# Flux ratio from beam-equivalent pressures: limits and scaling

## 1. Premises and conventions

A beam consists of molecules of mass $M$. At the gauge it has number density $n$ and molecular flux $J$, counted through a plane normal to the beam axis. Indices A and B label the two beams and are dropped where a statement holds for either.

**Source.** A circular aperture of radius $a$ opens on a reservoir of ideal gas with a Maxwell distribution at temperature $T$. The flow is steady and the molecules fly without collisions.

**Gauge.** It stands on the axis at distance $d$, and the beam is uniform across it. Its reading, the beam-equivalent pressure, is

$$P=\eta\,k_BT_g\,n. \tag{1}$$

Here $T_g$ is the temperature of the calibration gas and $\eta$ is the ionisation sensitivity relative to that gas. One shutter is open at a time, and a steady background is subtracted.

**Base case.** Five conditions are imposed:

1. The beam is narrow, $a\ll d$.
2. A molecule has a small probability of being ionised in transit.
3. The source gas has no drift velocity.
4. Each beam contains one species.
5. No molecule returns to the gauge after passing it.

Sections 3 to 7 relax these conditions one at a time.

## 2. Dimensional analysis and the base law

By (1) the reading fixes $n$. The other dimensional quantities of a narrow beam are $k_BT$ and $M$. Put $J\propto n^{p}(k_BT)^{q}M^{s}$ and match dimensions:

- Length: $-3p+2q=-2$.
- Time: $-2q=-1$.
- Mass: $q+s=0$.

Hence $p=1$, $q=1/2$, $s=-1/2$, and $J\propto n\sqrt{k_BT/M}$.

The constant follows from the speed distribution. Define $v_p=\sqrt{2k_BT/M}$ and $u=v/v_p$. The density in $du$ is proportional to $u^2e^{-u^2}du$, and each molecule contributes its speed to the flux:

$$\frac{J}{n}=v_p\,\frac{\int_0^\infty u^3e^{-u^2}du}{\int_0^\infty u^2e^{-u^2}du}=\frac{2v_p}{\sqrt\pi}=\sqrt{\frac{8k_BT}{\pi M}}\equiv\bar c .$$

The flux inferred from a reading in the base case is therefore

$$J^{(0)}=\frac{P\,\bar c}{\eta\,k_BT_g}. \tag{2}$$

For two beams read by the same gauge, $T_g$ and the numerical constant cancel:

$$\boxed{Q_0\equiv\frac{J_A^{(0)}}{J_B^{(0)}}=\frac{P_A}{P_B}\,\frac{\eta_B}{\eta_A}\,\kappa,\qquad \kappa=\sqrt{\frac{T_AM_B}{T_BM_A}}} \tag{3}$$

**Scaling.**

- $Q_0$ is a product of powers. To first order, a relative error in a reading or a sensitivity enters with weight 1, and one in a temperature or a mass with weight $1/2$.
- The kinematic factor is $\kappa=\bar c_A/\bar c_B$. At equal density the faster beam carries more flux.
- $\kappa$ crosses 1 at $T_A/T_B=M_A/M_B$.

Each relaxed condition adds a dimensionless group. Its effect is written as a factor $K=J/J^{(0)}$ at fixed reading, so that

$$\frac{J_A}{J_B}=Q_0\,\frac{K_A}{K_B}. \tag{4}$$

A correction that is equal for both beams cancels.

## 3. Aperture size: $\epsilon=a/d$

By Liouville's theorem the distribution function is constant along a collisionless trajectory. On the axis it equals the reservoir Maxwellian inside the cone $\theta<\theta_0$, where $\tan\theta_0=\epsilon$, and vanishes outside.

Let $n_0$ be the reservoir density. Integrate over the cone with weight $\tfrac12\sin\theta\,d\theta$, including a factor $v\cos\theta$ for the flux:

$$n=\frac{n_0}{2}(1-\cos\theta_0),\qquad J=\frac{n_0\bar c}{4}\sin^2\theta_0. \tag{5}$$

Dividing $J$ by $n\bar c$ gives

$$K_\epsilon=\frac{1+\cos\theta_0}{2}=\frac12\left(1+\frac{1}{\sqrt{1+\epsilon^2}}\right). \tag{6}$$

- **Small $\epsilon$:** $K_\epsilon=1-\epsilon^2/4+O(\epsilon^4)$. Both $n$ and $J$ fall as $d^{-2}$, so the distance drops out of their ratio at leading order.
- **Large $\epsilon$:** $K_\epsilon=\tfrac12(1+1/\epsilon)+O(\epsilon^{-3})$. The directions fill a hemisphere and $J\to n\bar c/2$.
- **Crossover:** $K_\epsilon$ is halfway between its limits at $\cos\theta_0=1/2$, that is, $\epsilon=\sqrt3$.

**Reading versus source pressure.** With $p_0=n_0k_BT$, the flux in (5) becomes

$$J=\frac{p_0\sin^2\theta_0}{\sqrt{2\pi Mk_BT}}.$$

Thus $J\propto T^{-1/2}$ at fixed source pressure, whereas $J\propto T^{1/2}$ at fixed reading. The two agree because $P\propto n_0=p_0/(k_BT)$. Treating $P/\eta$ as a source pressure, with equal geometry for the two beams, would multiply (3) by the spurious factor $T_B/T_A$.

## 4. Ionisation probability: $\lambda=\nu L/v_p$

Model the gauge as a region of length $L$ and cross-section $\Sigma$. Each molecule inside is ionised at a rate $\nu=\eta\nu_0$, where $\nu_0$ is the rate for the calibration gas. Each ion is singly charged and is collected. The reading is proportional to the ion current $I$.

A molecule of speed $v$ is ionised with probability $1-e^{-\nu L/v}=1-e^{-\lambda/u}$. The normalised speed distribution of the flux is $2u^3e^{-u^2}$, so

$$I=e\Sigma J\,G(\lambda),\qquad G(\lambda)=\int_0^\infty 2u^3e^{-u^2}\left(1-e^{-\lambda/u}\right)du, \tag{7}$$

where the prefactor $e$ is the elementary charge.

**Small $\lambda$.** For $y\ge0$, the function $1-e^{-y}$ lies between $y-y^2/2$ and $y-y^2/2+y^3/6$. The flux averages of $u^{-1}$, $u^{-2}$ and $u^{-3}$ are $\sqrt\pi/2$, $1$ and $\sqrt\pi$. Hence

$$G=\frac{\sqrt\pi}{2}\lambda-\frac{\lambda^2}{2}+\Delta,\qquad 0\le\Delta\le\frac{\sqrt\pi}{6}\lambda^3 .$$

The first term gives $I=e\nu\Sigma L\,J/\bar c=e\nu\Sigma L\,n$. The current is proportional to $\eta n$, which is the form of (1): the transit time $L/v$ turns flux into density.

With the calibration fixed by this linear term,

$$K_\lambda=\frac{\sqrt\pi\,\lambda}{2G(\lambda)}=1+\frac{\lambda}{\sqrt\pi}+O(\lambda^2). \tag{8}$$

Since $1-e^{-y}<y$ for $y>0$, $K_\lambda$ exceeds 1.

**Large $\lambda$.** The surviving fraction is $1-G=\int_0^\infty 2u^3e^{-u^2-\lambda/u}du$. The function $u^2+\lambda/u$ has its minimum at $u_0=(\lambda/2)^{1/3}$, with value $3u_0^2$ and second derivative 6. Laplace's method gives

$$1-G\simeq\sqrt{\frac{\pi}{3}}\;\lambda\,\exp\left[-3\left(\frac{\lambda}{2}\right)^{2/3}\right].$$

So $I\to e\Sigma J$, and the gauge counts flux. If both beams are in this regime, $K_A/K_B\to\lambda_A/\lambda_B=\eta_A/(\eta_B\kappa)$. Equation (4) then reduces to $J_A/J_B=P_A/P_B$.

**Crossover.** The asymptotes $G=\sqrt\pi\lambda/2$ and $G=1$ meet at $\lambda=2/\sqrt\pi$, that is, at $\nu L=\bar c$.

## 5. Drift: $S=w/v_p$

Let the source gas have a Maxwell distribution shifted by a velocity $w\ge0$ along the axis. In a narrow cone the density weight becomes $u^2e^{-(u-S)^2}$. Then

$$K_S=\frac{\sqrt\pi}{2}\,\frac{H_3}{H_2},\qquad H_k(S)=\int_0^\infty u^ke^{-(u-S)^2}du. \tag{9}$$

Differentiation under the integral gives $dH_k/dS=2H_{k+1}-2SH_k$, and therefore

$$\frac{d}{dS}\frac{H_3}{H_2}=2\left[\frac{H_4}{H_2}-\left(\frac{H_3}{H_2}\right)^2\right].$$

The bracket is the variance of $u$, so $K_S$ rises monotonically from 1.

**Small $S$.** At $S=0$ the variance is $3/2-4/\pi$. Thus

$$K_S=1+bS+O(S^2),\qquad b=\frac{3\sqrt\pi}{2}-\frac{4}{\sqrt\pi},$$

with $b$ equal to 0.402.

**Large $S$.** Extend the integrals to $-\infty$; the added parts are bounded by a constant times $e^{-S^2}$. Gaussian moments give $H_2\simeq\sqrt\pi\,(S^2+\tfrac12)$ and $H_3\simeq\sqrt\pi\,(S^3+\tfrac32S)$, so

$$K_S=\frac{\sqrt\pi}{2}\left[S+\frac1S+O(S^{-3})\right].$$

Here $J\to nw$. If both beams are in this regime, $w_A/w_B$ replaces $\kappa$ in (3).

**Crossover.** The asymptotes $K_S=1$ and $K_S=\sqrt\pi S/2$ meet at $S=2/\sqrt\pi$, that is, at $w=\bar c$.

## 6. Incomplete cracking: dimer fraction $x$

Let beam A contain As₂ and As₄, both at $T_A$, with sensitivities $\eta_A$ and $\eta_4$. The symbols $M_A$ and $\bar c_A$ refer to the dimer. Dimers carry a fraction $x$ of the total flux $\Phi$ of As atoms.

The molecular fluxes are $x\Phi/2$ and $(1-x)\Phi/4$. The tetramer has twice the mass, so its mean speed is $\bar c_A/\sqrt2$. The two signals add:

$$P_A=\frac{\eta_Ak_BT_g\,\Phi}{2\bar c_A}\,\bigl[x+\rho(1-x)\bigr],\qquad \rho=\frac{\eta_4}{\sqrt2\,\eta_A}.$$

Define $J_A=\Phi/2$, the dimer flux that would carry the same number of atoms. Comparison with (2) gives

$$K_x=\frac{1}{x+\rho(1-x)}. \tag{10}$$

- **Nearly complete cracking:** $K_x\simeq1-(\rho-1)(1-x)$.
- **Weak cracking:** $K_x\simeq\rho^{-1}\left[1+(1-\rho^{-1})x\right]$.
- **Crossover:** the two species give equal signals at $x=\rho/(1+\rho)$. There $K_x$ is halfway between $1/\rho$ and 1.

For $\rho>1$, treating a mixed beam as pure As₂ overestimates the atom flux. For $\rho=1$ the reading is independent of $x$ at fixed $\Phi$.

## 7. Returning molecules: $\beta$

Place a wide, uniformly illuminated plate directly behind the gauge, normal to the beam. It re-emits a fraction $r$ of the incident molecules, chemically unchanged, as a half-Maxwellian at its temperature $T_w$. The gauge is taken to be equally sensitive in all directions.

The returning stream fills a hemisphere. By the large-$\epsilon$ limit of (6), its density is $2rJ/\bar c_w$, where $\bar c_w=\bar c\sqrt{T_w/T}$. This density vanishes when the shutter closes, so background subtraction leaves it in the reading. The total density is $(J/\bar c)(1+\beta)$, and

$$K_\beta=\frac{1}{1+\beta},\qquad \beta=2r\sqrt{\frac{T}{T_w}}. \tag{11}$$

- **Small $\beta$:** $K_\beta\simeq1-\beta$. The returned fraction is amplified by 2 for its angular spread and by $\sqrt{T/T_w}$ for its change of speed.
- **Large $\beta$:** $K_\beta\simeq\beta^{-1}(1-\beta^{-1})$. Then $J\to n\bar c_w/(2r)$, and the source temperature drops out. Since $r\le1$, this regime requires $T\gg T_w$.
- **Crossover:** direct and returning densities are equal at $\beta=1$, that is, at $r=\tfrac12\sqrt{T_w/T}$.

## 8. Numbers: As₂ against In for InAs

Beam A is As₂, taken to leave the cracker at the temperature of its hot zone. Beam B is atomic In. Masses, temperatures and readings are given, and $T_g$ is 300 K. The sensitivities are assumed parameters of a model gauge, so the fluxes below are the model's.

| Quantity | As₂ | In |
|---|---|---|
| $M$ (amu) | 149.84 | 114.82 |
| $T$ (K) | 1200 | 1100 |
| $P$ (Pa) | 5 × 10⁻⁴ | 5 × 10⁻⁵ |
| $\eta$ (assumed) | 3 | 2 |
| $\bar c$ (m/s) | 412 | 450 |
| $J^{(0)}$ (cm⁻² s⁻¹) | 1.66 × 10¹⁵ | 2.72 × 10¹⁴ |

The ratio of readings is 10, the sensitivity factor is 0.667, and $\kappa$ is 0.914. Their product $Q_0$ is 6.10. The As₂ beam is the hotter one but also the slower one; $\kappa$ would reach 1 at a cracker temperature of 1435 K.

Let the gauge stand at the wafer position, and let both beams make the same angle with the wafer normal. The projection cosines then cancel. Each dimer brings two atoms, so the As/In atomic arrival ratio is $R=2J_A/J_B$, which is 12.2 in the base case. The one-to-one ratio of InAs, $R=1$, corresponds to a ratio of readings of 0.820.

### Size of the corrections

Assume the following model parameters:

- **Geometry:** $d$ is 20 cm, and the aperture radii are 0.5 cm for As₂ and 2 cm for In.
- **Gauge:** $L$ is 2 cm and $\nu_0$ is 10 s⁻¹.
- **Drift:** $S$ is 0.3 for As₂ and zero for In.
- **Cracking:** $x$ is 0.9 and $\eta_4$ is 6, which makes $\rho$ equal to 1.41.
- **Return:** $T_w$ is 300 K, and $r$ is 0.1 for As₂ and zero for In.

Each row applies one effect alone. The shift is $K_A/K_B-1$, first from the leading correction about the base case and then from the full expressions (6) and (8) to (11).

| Group | As₂ | In | Leading shift (%) | Full shift (%) | $R$ |
|---|---|---|---|---|---|
| $\epsilon$ | 0.0250 | 0.100 | 0.234 | 0.233 | 12.22 |
| $\lambda$ | 0.00164 | 0.00100 | 0.0362 | 0.0362 | 12.20 |
| $S$ | 0.3 | 0 | 12.1 | 12.9 | 13.76 |
| $1-x$ | 0.10 | none | −4.14 | −3.98 | 11.71 |
| $\beta$ | 0.400 | 0 | −40 | −28.6 | 8.708 |

In this model the shifts rank by magnitude as return, drift, cracking, aperture, ionisation. In each case $R$ stays above 1.

### Crossovers and tolerances for the As₂ beam

The last column gives the value at which the leading correction to $K_A$ has magnitude $\delta$, with $\delta$ set to 0.01.

| Effect | Crossover | $K$ at crossover | Tolerance |
|---|---|---|---|
| Aperture | $d$ = 0.289 cm | $3/4$ | $\epsilon=2\sqrt\delta$ = 0.20 |
| Ionisation | $\nu$ = 2.06 × 10⁴ s⁻¹ | 1.67 | $\lambda=\sqrt\pi\,\delta$ = 0.018 |
| Drift | $w$ = 412 m/s | 1.58 | $S=\delta/b$ = 0.025 |
| Cracking | $x$ = 0.586 | 0.854 | $1-x=\delta/(\rho-1)$ = 0.024 |
| Return | $r$ = 0.250 | $1/2$ | $r=\tfrac12\delta\sqrt{T_w/T_A}$ = 0.0025 |

The model As₂ beam lies on the base-case side of all five crossovers. It meets the tolerances on aperture and ionisation and exceeds those on drift, cracking and return. At accuracy $\delta$, each of these last three effects requires (4) in place of (3).

How far, and in which direction, does each effect move the flux at fixed reading as its crossover is approached and passed? The figure shows the five factors $K$ against a variable $\xi$ that equals 1 at each crossover: $\epsilon/\sqrt3$ for the aperture, $\nu L/\bar c$ for ionisation, $w/\bar c$ for drift, $\beta$ for return, and the tetramer-to-dimer signal ratio $\rho(1-x)/x$ for cracking, with $\rho$ held at 1.41. Ionisation and drift raise $K$ and approach $K=\xi$, return lowers it towards $1/\xi$, and the aperture and cracking factors stay bounded, levelling off at $1/2$ and $1/\rho$.

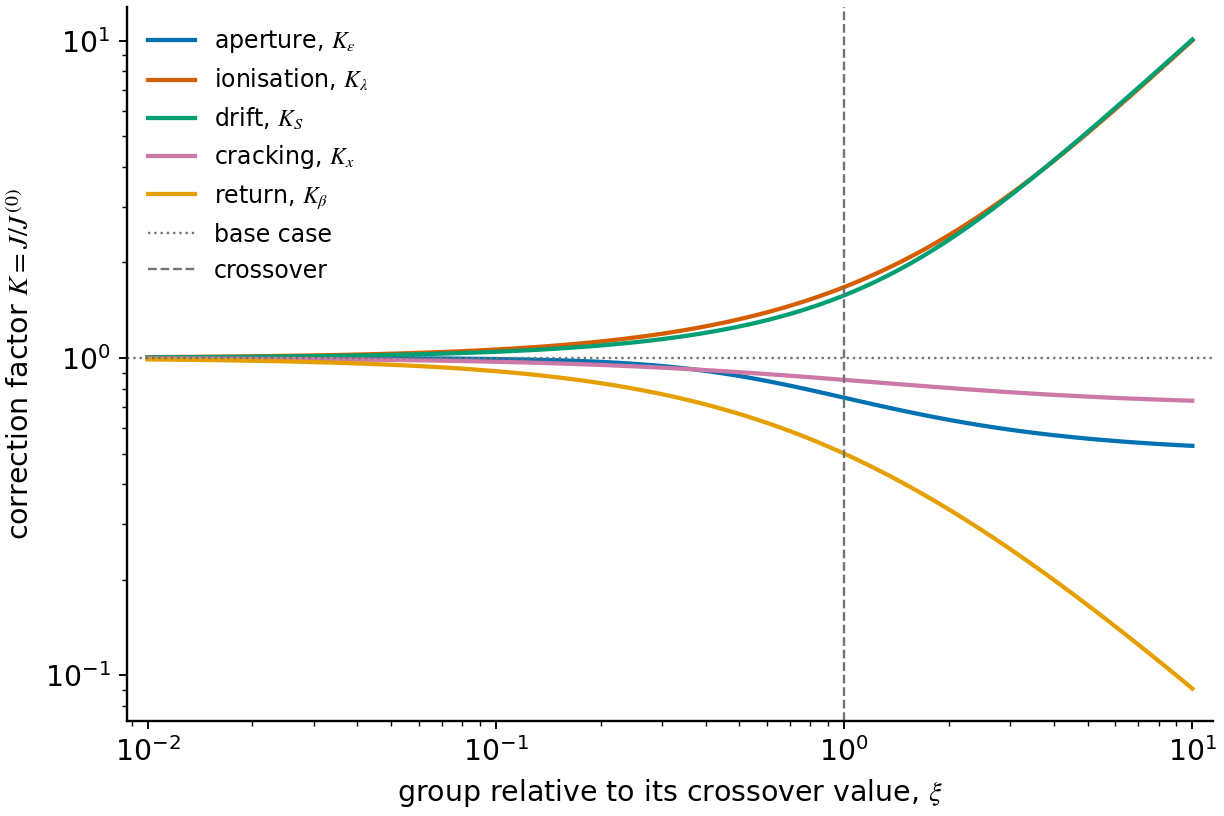

